# Reading a two-angle map of piezoresistance

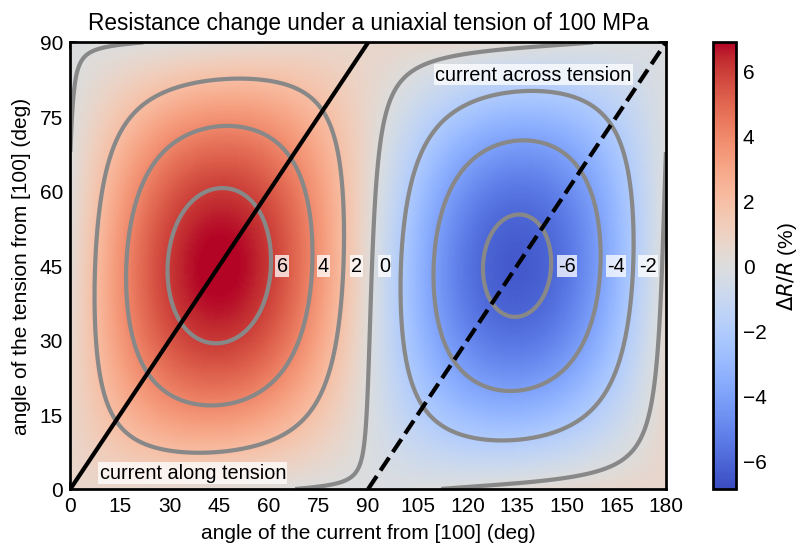

A map with current direction on one axis and tension direction on the other shows how far a crystal departs from isotropy, and where a resistor should point. This one is a first-order calculation for resistors in the (001) plane of a cubic crystal, with coefficients close to those of lightly doped p-type silicon. It includes the change of resistivity but not that of the resistor's dimensions.

## 1. Separate the directions of travel

A horizontal move turns the resistor under a fixed tension. A vertical move turns the tension under a fixed resistor. Along either black diagonal both turn together, so the angle between them stays constant.

In an isotropic material only that angle would matter, and every contour would be a straight line parallel to the diagonals. Here the contours close into upright ovals, and the solid line cuts through them. The crystal axes are therefore doing much of the work.

## 2. Attach the law to the shape

Let $\theta$ be the angle of the current and $\varphi$ that of the tension, both from [100]. Cubic symmetry gives

$$\frac{\Delta R}{R}=m+C\cos2\theta\cos2\varphi+B\sin2\theta\sin2\varphi .$$

For a tension $\sigma$, the three amplitudes are

$$m=\tfrac{\sigma}{2}(\pi_{11}+\pi_{12}),\quad C=\tfrac{\sigma}{2}(\pi_{11}-\pi_{12}),\quad B=\tfrac{\sigma}{2}\pi_{44},$$

where the $\pi_{ij}$ are the piezoresistive coefficients. The product of sines makes one hill and one basin, centred near 45° and 135° on the current axis. The product of cosines is largest in size at the corners and at the middle of the top and bottom edges. The map's strong centres and pale borders say that $B$ far exceeds $C$.

## 3. Get the amplitudes from the contours

Contour positions can be read more finely than shades of colour. Follow the row at a tension angle of 45°, where the $C$ term vanishes. Measure the full width of the +6 oval, $w_+$, and of the −6 oval, $w_-$. The first is about 31°; read the second yourself. Since each oval is centred on an extremum of $\sin2\theta$ along this row,

$$6=m+B\cos w_+,\qquad -6=m-B\cos w_-,$$

with $m$ and $B$ in percent. Adding and subtracting gives

$$B=\frac{12}{\cos w_++\cos w_-},\qquad m=6-B\cos w_+ .$$

You should find $B$ close to 6.7% and $m$ between 0.2% and 0.3%. The unequal sizes of the two ovals are the trace of $m$: it raises the hill and makes the basin shallower.

For $C$, go to the bottom edge, where the $B$ term vanishes. The zero contour first meets this edge near $\theta=68°$, so

$$C=-\frac{m}{\cos136°}\approx\frac{m}{0.72}.$$

With $m=0.26\%$, this gives $C\approx0.36\%$. A one-degree error in an oval's width matters little for $B$, but noticeably for $m$ and hence for $C$. The coefficients behind the map give $B/C=17.7$.

## 4. Find the best resistor for a given tension

Now take the row at a tension angle of 15°. Start on the solid line, with current along the tension, and move right. Between which two labelled contours do you travel, and how close do you come to the upper one?

The resistance change keeps growing well after the current has left the tension axis. Setting the derivative with respect to $\theta$ to zero gives the direction of the maximum:

$$\tan2\theta_{\max}=r\tan2\varphi,\qquad r=\frac{B}{C}=\frac{\pi_{44}}{\pi_{11}-\pi_{12}} .$$

This form applies for positive $B$ and $C$, with both doubled angles taken in the same quadrant. For $r=17.7$ and $\varphi=15°$, it gives $\theta_{\max}\approx42°$. The most responsive resistor lies 27° away from the tension, almost on [110].

The stress has cancelled. Within this linear model, doubling the tension doubles every contour label but leaves the best direction where it was.

A bridge gains too. Turning a resistor by 90° reverses the $B$ and $C$ terms and leaves $m$ alone, so the difference between two perpendicular resistors contains no $m$. At $\varphi=15°$, turning the pair from the tension axis to $\theta_{\max}$ raises that difference by a factor of about 1.7.

## 5. Use the rule on a new crystal

Suppose another cubic crystal has positive $B$ and $C$ with $r=3$, and the tension again lies at 15°. Before reading on, decide where its best resistor points and how much a perpendicular pair gains over one aligned with the tension.

The rule gives $\tan2\theta_{\max}=3\tan30°=\sqrt3$, hence $\theta_{\max}=30°$. For the gain, compare the part of $\Delta R/R$ without $m$:

- **Along the tension:** $C(\cos^2 30°+3\sin^2 30°)=1.50\,C$.
- **At the maximum:** $C\sqrt{\cos^2 30°+9\sin^2 30°}=1.73\,C$.

The gain is about 15%. On this crystal's map, the line joining the row maxima would bend visibly towards the solid diagonal. At $r=1$ it would coincide with it, and the ovals would have opened into straight stripes.

The run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
